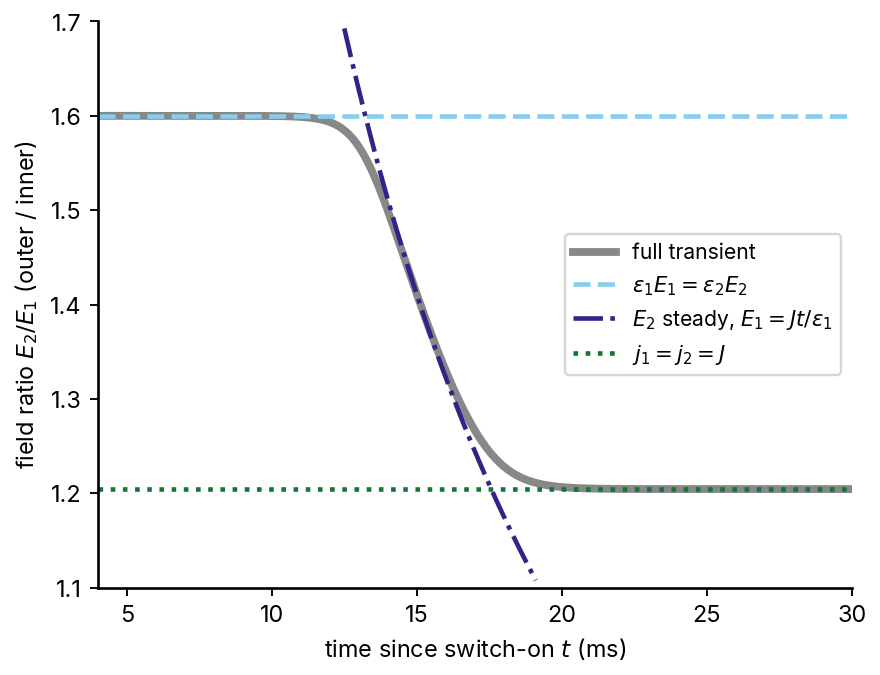

The grey curve is a model calculation for a two-layer anodic tungsten oxide, with chosen rather than measured hopping parameters. A constant current density $J=1$ mA/cm² is switched on through the uncharged film. How much charge per area, $\sigma$, ends up at the interface between the layers?

Three approximations share the transient:

- **Light blue, dashed:** best early, while both layers charge as capacitors. Here $\sigma=0$.
- **Dark blue, dash-dotted:** best on the steep descent. The outer layer already conducts ions, while the inner one is still charging. At 15 ms both horizontal lines miss the grey curve by about the same amount, in opposite directions.
- **Green, dotted:** best late, when the ionic currents $j_1$ (inner) and $j_2$ (outer) match. It gives the final field ratio, but not the charge.

The charge follows from the two points where the dash-dotted line meets the horizontals. With permittivities $\varepsilon_k$ and final fields $E_k$, the upper crossing marks $Jt_a=\varepsilon_2E_2$, the lower one $Jt_b=\varepsilon_1E_1$. I read 13.2 and 17.6 ms, each to ±0.2 ms. Gauss's law then gives

$$\sigma=\varepsilon_2E_2-\varepsilon_1E_1=J(t_a-t_b)\approx-4.4\pm0.3\ \text{µC/cm}^2 .$$

The grey curve's rounded corners add no error, since both crossings use the final fields.